# Rotation and hybridisation invariance of neglected-overlap models

## Premises and the meaning of invariance

Each atom $A$ carries $n_A$ real, mutually orthonormal valence orbitals $\chi_\mu$: either one s orbital, or one s orbital and three p orbitals with a common radial function. Electron repulsion integrals are written with the two orbitals of each electron on the same side of the bar,

$$
(\mu\nu|\lambda\sigma)=\frac{e^2}{4\pi\varepsilon_0}\iint\frac{\chi_\mu(\mathbf r_1)\chi_\nu(\mathbf r_1)\,\chi_\lambda(\mathbf r_2)\chi_\sigma(\mathbf r_2)}{|\mathbf r_1-\mathbf r_2|}\,d^3r_1\,d^3r_2 . \tag{1}
$$

A neglected-overlap model treats the whole molecular basis as orthonormal. Its Hamiltonian is

$$
\hat H=\sum_{\mu\nu}\sum_\tau h_{\mu\nu}\,c^\dagger_{\mu\tau}c_{\nu\tau}
+\frac12\sum_{\mu\nu\lambda\sigma}\sum_{\tau\tau'}(\mu\nu|\lambda\sigma)\,c^\dagger_{\mu\tau}c^\dagger_{\lambda\tau'}c_{\sigma\tau'}c_{\nu\tau}, \tag{2}
$$

where the $c_{\mu\tau}$ are canonical fermion operators and $\tau,\tau'$ label spin. The arrays in (2) come from a *prescription*, which discards some integrals and replaces others by parameters. We require it to keep the index symmetries: $h$ is symmetric, and the repulsion array is unchanged by swapping the indices within a pair or by swapping the two pairs. The overlap integrals $S_{\mu\lambda}=\int\chi_\mu\chi_\lambda\,d^3r$ may enter the prescription as ingredients, but they do not serve as a metric.

Consider changes of basis that mix orbitals on the same atom,

$$
\chi'_\mu=\sum_\nu T_{\mu\nu}\chi_\nu,\qquad TT^{\mathsf T}=1,
$$

with $T$ made of one block $T_A$ for each atom. The blocks are chosen independently. In a **rotation**, $T_A$ leaves the s orbital alone and turns the three p orbitals as the components of a vector, which amounts to a new choice of Cartesian axes on $A$. In a **hybridisation**, $T_A$ is any orthogonal matrix, so that this class contains the rotations. Neither operation moves a nucleus or changes the space spanned by the basis.

A model is *invariant* under a class of transformations if its prescription, applied in any basis of that class, gives the same operator $\hat H$. The eigenvalues and the Hartree–Fock energy are then independent of the choice of basis.

The operators $c_{\mu\tau}$ transform with the same matrix $T$ as the orbitals. The matrix elements of $\hat H$ between one-electron states determine $h$. Those between two-electron states then determine the repulsion array, because singlets and triplets together span all products of two spatial orbitals. Hence the model is invariant if and only if the arrays prescribed in the new basis are

$$
h'=ThT^{\mathsf T},\qquad
(\mu\nu|\lambda\sigma)'=\sum_{ijkl}T_{\mu i}T_{\nu j}T_{\lambda k}T_{\sigma l}\,(ij|kl). \tag{3}
$$

This gives a way to find necessary conditions. We transform the model arrays by (3) and require every element that the prescription discards in the new basis to come out as zero.

## Mixing one pair of orbitals

Let $a$ and $b$ be two orbitals on one atom. With $u=\cos\theta$ and $v=\sin\theta$, put

$$
a'=ua+vb,\qquad b'=-va+ub,
$$

and leave all other orbitals unchanged. The orbital products become

$$
\begin{aligned}
a'a'&=u^2\,aa+2uv\,ab+v^2\,bb,\\
a'b'&=uv\,(bb-aa)+(u^2-v^2)\,ab .
\end{aligned} \tag{4}
$$

The second line shows the source of the conditions to come. A product of two different orbitals in the new basis contains the difference of two orbital densities of the old basis. Discarding $a'b'$ therefore discards part of what was retained before.

By (3), a repulsion integral is bilinear in the two products. For an orbital $\lambda$ outside the pair, on the same atom or on another,

$$
(a'b'|\lambda\lambda)=uv\,\big[(bb|\lambda\lambda)-(aa|\lambda\lambda)\big]+(u^2-v^2)\,(ab|\lambda\lambda). \tag{5}
$$

For integrals within the pair, suppose that $(aa|ab)=(bb|ab)=0$ in the old basis, and write

$$
J_a=(aa|aa),\quad J_b=(bb|bb),\quad J_{ab}=(aa|bb),\quad K_{ab}=(ab|ab).
$$

Combining the two lines of (4) gives

$$
(a'a'|a'b')=uv\,\big[u^2(J_{ab}-J_a)+v^2(J_b-J_{ab})\big]+2uv\,(u^2-v^2)K_{ab}.
$$

Collecting the terms in $u^2$ and $v^2$ turns this into

$$
(a'a'|a'b')=uv\,\big(v^2D_b-u^2D_a\big), \tag{6}
$$

where $D_a=J_a-J_{ab}-2\cdot K_{ab}$ and $D_b=J_b-J_{ab}-2\cdot K_{ab}$.

Suppose that the prescription discards this integral at every angle. For $0<\theta<\pi/2$ we may divide by $uv$, which leaves $v^2D_b=u^2D_a$. The limit $\theta\to0$ gives $D_a=0$, and the limit $\theta\to\pi/2$ gives $D_b=0$. The integral therefore vanishes at every angle if and only if

$$
J_a=J_b=J_{ab}+2\cdot K_{ab}. \tag{7}
$$

## Repulsion integrals under zero differential overlap

The zero-differential-overlap (ZDO) prescription discards every repulsion integral that contains a product of two different orbitals:

$$
(\mu\nu|\lambda\sigma)=\delta_{\mu\nu}\,\delta_{\lambda\sigma}\,\gamma_{\mu\lambda},\qquad \gamma_{\mu\lambda}=\gamma_{\lambda\mu}. \tag{8}
$$

At this stage each pair of orbitals may have its own Coulomb parameter $\gamma_{\mu\lambda}$. We ask which parameters are compatible with hybridisation invariance when the form (8) is imposed in every basis.

**Two centres.** Let $a$ and $b$ lie on $A$, and $\lambda$ on another atom $B$. By (8), the last term of (5) is absent, so

$$
(a'b'|\lambda\lambda)=uv\,(\gamma_{b\lambda}-\gamma_{a\lambda}).
$$

The prescription sets the left side to zero, and therefore $\gamma_{a\lambda}=\gamma_{b\lambda}$. Any two orbitals of $A$ may be chosen as the pair, so $\gamma_{\mu\lambda}$ does not depend on which orbital of $A$ is meant. Mixing a pair on $B$ shows in the same way that it does not depend on which orbital of $B$ is meant.

**One centre.** The prescription discards both $K_{ab}$ and $(a'a'|a'b')$. Condition (7) with $K_{ab}=0$ reads $\gamma_{aa}=\gamma_{bb}=\gamma_{ab}$. This holds for each pair on the atom, so all its one-centre parameters coincide.

The two cases together give

$$
\boxed{(\mu\mu|\lambda\lambda)=\gamma_{AB}\quad\text{for all }\mu\text{ on }A,\ \lambda\text{ on }B,} \tag{9}
$$

with $A=B$ included.

The condition is also sufficient, provided that the same numbers $\gamma_{AB}$ are used in every basis. Insert $(ij|kl)=\gamma_{AB}\delta_{ij}\delta_{kl}$ into (3). Since $T$ does not connect different atoms, $\gamma_{AB}$ comes out of the sum, and orthogonality gives

$$
(\mu\nu|\lambda\sigma)'=\gamma_{AB}\,(T_AT_A^{\mathsf T})_{\mu\nu}\,(T_BT_B^{\mathsf T})_{\lambda\sigma}=\gamma_{AB}\,\delta_{\mu\nu}\delta_{\lambda\sigma}.
$$

One basis-independent choice of $\gamma_{AB}$ is the average of the integrals (1) of type $(\mu\mu|\lambda\lambda)$ over the $n_An_B$ orbital pairs. Their sum is a trace over each of the two index pairs, and an orthogonal transformation preserves a trace.

If invariance is required under rotations but not under hybridisation, the pair $a,b$ is restricted to two p orbitals. Equations (5) and (7) then make the parameters equal within each shell, while the s–s, s–p and p–p parameters may differ. The sufficiency argument carries over shell by shell. Even this weaker requirement forces a p orbital along a bond and a p orbital across it to have the same ZDO Coulomb parameters.

## The one-electron terms

For two orbitals on the same atom $A$, divide the one-electron element as

$$
h_{\mu\nu}=U_{\mu\nu}-\sum_{B\ne A}V^B_{\mu\nu}.
$$

Here $U$ contains the kinetic energy and the spherical potential of the core of $A$, and $-V^B$ is the attraction to the core of $B$. We require $U$ and each $V^B$ to transform separately as $h$ does in (3), which is sufficient for the invariance of their sum. Any matrix $M$ that is diagonal in the old basis acquires, by (4), the off-diagonal element

$$
M_{a'b'}=uv\,(M_{bb}-M_{aa}). \tag{10}
$$

If ZDO is applied to $V^B$ in every basis, (10) must vanish. Hybridisation invariance of each $V^B$ separately then requires $V^B_{\mu\nu}=V_{AB}\,\delta_{\mu\nu}$, and this multiple of the unit matrix is unchanged by $T_A$.

By spherical symmetry, $U$ is diagonal in the s, p basis, with elements $U_s$ and $U_p$, and is unchanged by rotations. Mixing s with p produces the element $uv\,(U_p-U_s)$. For $U_s\ne U_p$, invariance of this term therefore requires the off-diagonal elements of $U$ to be retained in a hybrid basis.

The elements of $h$ between different atoms are the resonance integrals $\beta_{\mu\lambda}$. They form a block $\boldsymbol\beta$ with rows on $A$ and columns on $B$, which by (3) must transform into $T_A\boldsymbol\beta\,T_B^{\mathsf T}$. The corresponding overlap block $\mathbf S$ transforms into $T_A\mathbf S\,T_B^{\mathsf T}$, because an overlap integral is linear in each orbital. The Pople–Santry–Segal form

$$
\boxed{\beta_{\mu\lambda}=\beta_{AB}\,S_{\mu\lambda},\qquad \beta_{AB}=\beta_{BA},} \tag{11}
$$

is therefore invariant: the scalar $\beta_{AB}$ commutes with both matrices, so that $\beta_{AB}\mathbf S'=T_A(\beta_{AB}\mathbf S)T_B^{\mathsf T}$.

There is a partial converse. Take a rule $\beta_{\mu\lambda}=k_{\mu\lambda}S_{\mu\lambda}$ whose coefficients depend on the orbitals but not on the overlaps, and require it to be invariant under hybridisation for arbitrary values of the overlaps. Mixing $a$ with $b$ demands

$$
k_{a'\lambda}\,(uS_{a\lambda}+vS_{b\lambda})=u\,k_{a\lambda}S_{a\lambda}+v\,k_{b\lambda}S_{b\lambda}.
$$

For $uv\ne0$, comparison of the coefficients of the two overlaps gives $k_{a\lambda}=k_{a'\lambda}=k_{b\lambda}$. The same argument on $B$ leaves one constant for the atom pair, which is (11). Outside this class of rules, (11) is sufficient without being necessary. The block $\mathbf S\mathbf S^{\mathsf T}\mathbf S$, for example, also transforms as required, since the inner factors of $T_A$ and $T_B$ cancel.

## Retaining one-centre exchange

Now keep (8) and (9) for all integrals that involve more than one atom, but admit the one-centre exchange integrals $(\mu\nu|\mu\nu)$. Denote the p orbitals of one atom by $x,y,z$. In a non-zero one-centre integral (1), each of these labels occurs an even number of times, because reversing one axis changes the sign of the corresponding orbital. The three axes are equivalent, so the p shell has three parameters,

$$
J=(pp|pp),\qquad J'=(pp|p'p'),\qquad K=(pp'|pp'),
$$

where $p$ and $p'$ are two different members of the shell. With $i,j,k,l$ running over $x,y,z$, the whole array is

$$
(ij|kl)=J'\,\delta_{ij}\delta_{kl}+K\,(\delta_{ik}\delta_{jl}+\delta_{il}\delta_{jk})+D\,\delta_{ijkl},
\qquad D=J-J'-2\cdot K. \tag{12}
$$

The symbol $\delta_{ijkl}$ is 1 when all four indices agree and 0 otherwise. Setting all four equal gives $J'+2\cdot K+D=J$, as it should.

The terms multiplied by $J'$ and $K$ are products of Kronecker deltas, which orthogonality leaves unchanged in (3). The last term becomes $D\sum_m T_{im}T_{jm}T_{km}T_{lm}$. For a rotation by $\theta$ about $z$, the sums needed are $u^4+v^4=1-\tfrac12\sin^22\theta$, then $2u^2v^2=\tfrac12\sin^22\theta$, and finally $uv\,(v^2-u^2)=-\tfrac14\sin4\theta$. Thus

$$
\begin{aligned}
(x'x'|x'x')&=J-\tfrac12D\sin^22\theta, &\qquad (x'x'|y'y')&=J'+\tfrac12D\sin^22\theta,\\
(x'y'|x'y')&=K+\tfrac12D\sin^22\theta, &\qquad (x'x'|x'y')&=-\tfrac14D\sin4\theta .
\end{aligned} \tag{13}
$$

The prescription assigns the values $J$, $J'$, $K$ and 0 to these integrals for every choice of axes, which requires $D=0$. Conversely, if $D=0$, the array (12) is unchanged by every rotation. The necessary and sufficient condition on the p shell is therefore

$$
\boxed{(pp|pp)-(pp|p'p')=2\,(pp'|pp').} \tag{14}
$$

This is (7) for two equivalent orbitals. For $K=0$ it reduces to the ZDO condition $J=J'$. The difference between the two Coulomb integrals and the exchange integral must be kept together or dropped together.

Integrals containing the s orbital add no rotational condition. The integral $(ss|ss)$ is a scalar, and both $(ss|ij)$ and $(si|sj)$ are proportional to $\delta_{ij}$.

Hybridisation is more restrictive. If the prescription were to discard $(a'a'|a'b')$ for s–p hybrids as well, (7) would demand

$$
(ss|ss)=(pp|pp)=(ss|pp)+2\,(sp|sp).
$$

When the parameters do not obey these equalities, invariance is obtained by defining the one-centre array in the s, p basis and retaining every element that (3) generates from it, including (6). This does not disturb the two-centre terms, because $T$ maps the one-centre integrals of each atom among themselves.

## The Slater–Condon values satisfy the condition

Write the p orbitals as $\chi_i=\sqrt{3/4\pi}\,R(r)\,n_i$, where $\mathbf n=\mathbf r/r$ and $\int_0^\infty R^2r^2\,dr=1$. Let $\mathbf n$ and $\mathbf m$ be the directions of the two electrons, and let $r_<$ and $r_>$ be the smaller and the larger of their radii. The Legendre expansion

$$
\frac1{|\mathbf r_1-\mathbf r_2|}=\sum_{L=0}^\infty\frac{r_<^L}{r_>^{L+1}}\,P_L(\mathbf n\cdot\mathbf m)
$$

separates (1) into radial and angular factors:

$$
(ij|kl)=9\sum_LF^L\,\big\langle n_in_j\,P_L(\mathbf n\cdot\mathbf m)\,m_km_l\big\rangle ,
$$

$$
F^L=\frac{e^2}{4\pi\varepsilon_0}\int_0^\infty\!\!\int_0^\infty R(r_1)^2R(r_2)^2\,\frac{r_<^L}{r_>^{L+1}}\,r_1^2r_2^2\,dr_1\,dr_2 .
$$

Angle brackets denote the average over directions. The superscript on the Slater integral $F^L$ is a label, and no angular factor is absorbed in its definition. The product $n_in_j$ consists of spherical harmonics of degrees 0 and 2, so the terms with other values of $L$ vanish by orthogonality.

The required averages are

$$
\langle n_in_j\rangle=\tfrac13\delta_{ij},\qquad
\langle n_in_jn_kn_l\rangle=\tfrac1{15}\,(\delta_{ij}\delta_{kl}+\delta_{ik}\delta_{jl}+\delta_{il}\delta_{jk}).
$$

Isotropy and symmetry in the indices fix their form, and contraction with $\mathbf n\cdot\mathbf n=1$ fixes the constants. The $L=0$ term is then $F^0\delta_{ij}\delta_{kl}$.

For $L=2$, define $Q_{qr}(\mathbf n)=n_qn_r-\tfrac13\delta_{qr}$. Direct multiplication gives

$$
\tfrac32\sum_{qr}Q_{qr}(\mathbf n)\,Q_{qr}(\mathbf m)=\tfrac32\Big[(\mathbf n\cdot\mathbf m)^2-\tfrac13\Big]=P_2(\mathbf n\cdot\mathbf m),
$$

so the two angular averages factorise. Each has the form

$$
3\,\langle n_in_jQ_{qr}\rangle=\tfrac15\,M^{ij}_{qr},\qquad
M^{ij}_{qr}=\delta_{iq}\delta_{jr}+\delta_{ir}\delta_{jq}-\tfrac23\delta_{ij}\delta_{qr}.
$$

The contraction of two such factors is

$$
\sum_{qr}M^{ij}_{qr}M^{kl}_{qr}=2\,(\delta_{ik}\delta_{jl}+\delta_{il}\delta_{jk})-\tfrac43\,\delta_{ij}\delta_{kl}.
$$

Multiplying by $\tfrac32\cdot\tfrac1{25}F^2$ and adding the $L=0$ term yields

$$
(ij|kl)=\Big(F^0-\tfrac2{25}F^2\Big)\delta_{ij}\delta_{kl}+\tfrac3{25}F^2\,(\delta_{ik}\delta_{jl}+\delta_{il}\delta_{jk}).
$$

This is (12) without the term in $\delta_{ijkl}$. Its elements are

$$
\boxed{J=F^0+\tfrac4{25}F^2,\qquad J'=F^0-\tfrac2{25}F^2,\qquad K=\tfrac3{25}F^2,} \tag{15}
$$

and indeed $\tfrac12(J-J')=\tfrac3{25}F^2=K$. The relation holds for any values of $F^0$ and $F^2$, so both may be treated as free parameters without loss of invariance. Conversely, any three numbers that obey (14) can be written as (15), with $F^0=(J+2J')/3$ and $F^2=\tfrac{25}{6}(J-J')$.

The results (9), (11), (14) and (15) rest on the stated premises: real s and p orbitals, one radial function for each p shell, a unit metric in (2), and orthogonal mixing that is chosen independently on each atom and does not connect different atoms.

## Illustration: the degenerate π pair of acetylene

Model acetylene as a linear, centrosymmetric molecule along $z$, with carbon atoms $A$ and $B$. With $x$ and $y$ fixed laboratory axes and the unit metric of (2), the bonding π pair is

$$
\pi_x=\frac{x_A+x_B}{\sqrt2},\qquad \pi_y=\frac{y_A+y_B}{\sqrt2}.
$$

Hold these orbitals fixed, leave the antibonding pair empty, and treat the nuclei and the σ electrons as a fixed, axially symmetric field. The two orbitals then have the same one-electron energy, which we omit. Expanding the products and discarding those of orbitals on different atoms gives

$$
(\pi_i\pi_j|\pi_k\pi_l)=\tfrac14\big[(ij|kl)_A+(ij|kl)_B\big]+\tfrac12\gamma_{AB}\,\delta_{ij}\delta_{kl}. \tag{16}
$$

If the prescription (12) is applied in the laboratory axes on both atoms, the molecular integrals corresponding to $J$, $J'$ and $K$ are

$$
J_\pi=\tfrac12(J+\gamma_{AB}),\qquad J'_\pi=\tfrac12(J'+\gamma_{AB}),\qquad K_\pi=\tfrac12K .
$$

The filled pair of the neutral molecule has the repulsion energy $2\,(J_\pi+2J'_\pi-K_\pi)$. Suppose that the prescription is applied on $B$ in axes turned by an angle $\varphi$ about the bond. By (13) and (16), the three integrals change by $-\eta$, $+\eta$ and $+\eta$, with $\eta=\tfrac18D\sin^22\varphi$. The energy changes by $(-2+4-2)\eta=0$, so this closed-shell energy does not reveal a violation of (14).

We therefore place two electrons in the pair, which is the $\pi^2$ configuration of the dication, and return first to $\varphi=0$. In the following spatial functions, the first factor of each product belongs to electron 1. They diagonalise the repulsion, with the energies shown:

$$
\begin{aligned}
\Psi_T&=(\pi_x\pi_y-\pi_y\pi_x)/\sqrt2, &\qquad E_T&=J'_\pi-K_\pi,\\
\Psi_1&=(\pi_x\pi_x-\pi_y\pi_y)/\sqrt2, &\qquad E_1&=J_\pi-K_\pi,\\
\Psi_2&=(\pi_x\pi_y+\pi_y\pi_x)/\sqrt2, &\qquad E_2&=J'_\pi+K_\pi,\\
\Psi_\Sigma&=(\pi_x\pi_x+\pi_y\pi_y)/\sqrt2, &\qquad E_\Sigma&=J_\pi+K_\pi .
\end{aligned}
$$

The functions $\Psi_T$ and $\Psi_\Sigma$ are unchanged by rotation about the bond and are respectively odd and even under $y\to-y$. They are the terms $^3\Sigma_g^-$ and $^1\Sigma_g^+$. A rotation by $\varphi$ takes $\Psi_1$ into $\Psi'_1=\Psi_1\cos2\varphi+\Psi_2\sin2\varphi$, so $\Psi_1$ and $\Psi_2$ are the two components of $^1\Delta_g$. Axial symmetry requires them to be degenerate, whereas the model gives

$$
E_1-E_2=J_\pi-J'_\pi-2\cdot K_\pi=\tfrac12D .
$$

Condition (14) is thus the condition for this degeneracy when the axes of the two atoms are parallel.

Now turn the axes on $B$ by $\varphi$. In (16), the $D$ term of that atom acts as $D/4$ times the projector on the two products $\pi'_x\pi'_x$ and $\pi'_y\pi'_y$ of the turned orbitals. These span the same space as $\Psi_\Sigma$ and $\Psi'_1$. Hence $E_T$ and $E_\Sigma$ are unchanged, while the matrix in the basis $\Psi_1,\Psi_2$ becomes

$$
E_2\begin{pmatrix}1&0\\0&1\end{pmatrix}
+\frac D4\begin{pmatrix}1+\cos^22\varphi&\cos2\varphi\,\sin2\varphi\\ \cos2\varphi\,\sin2\varphi&\sin^22\varphi\end{pmatrix}.
$$

The last matrix has trace 2 and determinant $\sin^22\varphi$, so the two energies are

$$
E_\pm=E_2+\tfrac14D\,\big(1\pm|\cos2\varphi|\big). \tag{17}
$$

For $D\ne0$ they depend on an angle that describes no property of the molecule.

Take the assumed model parameters $F^0$ = 16 eV, $F^2$ = 5 eV and $\gamma_{AB}$ = 10 eV, and compare three prescriptions for the carbon p shell.

- **I.** ZDO with a single parameter: $J=J'=F^0$ and $K=0$, so that $D=0$.
- **II.** ZDO with the two Coulomb integrals of (15), $J$ = 16.80 eV and $J'$ = 15.60 eV, but $K=0$. This leaves $D$ = 1.20 eV.
- **III.** The same Coulomb integrals together with the exchange integral of (15), $K$ = 0.60 eV, so that $D=0$.

The model's repulsion energies, in eV, are as follows.

| Prescription | $\varphi$ | $E_T$ | $E_-$ | $E_+$ | $E_\Sigma$ |
|---|---|---|---|---|---|
| I | any | 13.00 | 13.00 | 13.00 | 13.00 |
| II | 0 | 12.80 | 12.80 | 13.40 | 13.40 |
| II | $\pi/8$ | 12.80 | 12.89 | 13.31 | 13.40 |
| II | $\pi/4$ | 12.80 | 13.10 | 13.10 | 13.40 |
| III | any | 12.50 | 13.10 | 13.10 | 13.70 |

Prescription I is invariant and gives the three terms the same energy. Prescription II splits the $^1\Delta_g$ level by 0.60 eV when the axes are parallel, and each component moves by 0.30 eV when the axes on one carbon atom are turned by $\pi/4$. Prescription III satisfies (14). It keeps $^1\Delta_g$ degenerate for every $\varphi$ and places $^3\Sigma_g^-$, $^1\Delta_g$ and $^1\Sigma_g^+$ in ascending order, separated by two equal steps of $K$ = 0.60 eV.

The two $^1\Delta_g$ energies of prescription II draw together as the axes on $B$ are turned, and they meet at $\varphi=\pi/4$. The figure shows (17) from $\varphi=0$ up to this angle, for $F^0$ = 16 eV, $F^2$ = 5 eV and $\gamma_{AB}$ = 10 eV. Prescription III gives a single level at 13.10 eV for every angle, midway between the two branches of II.

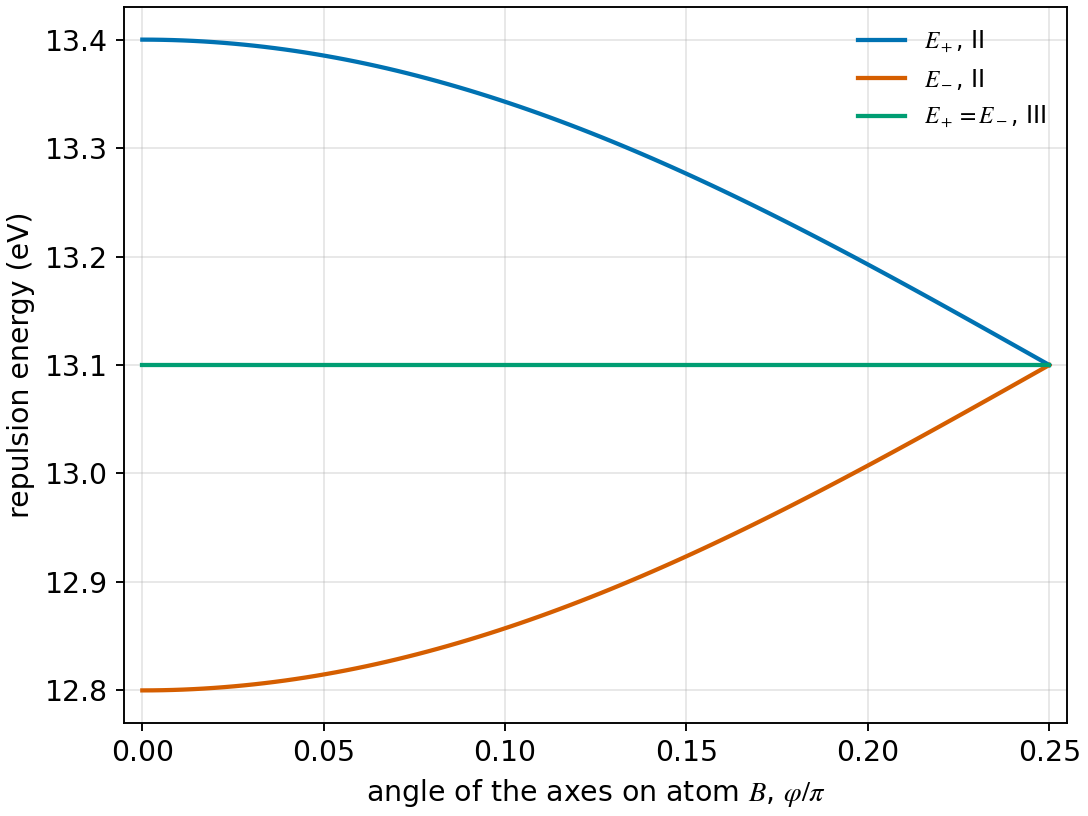

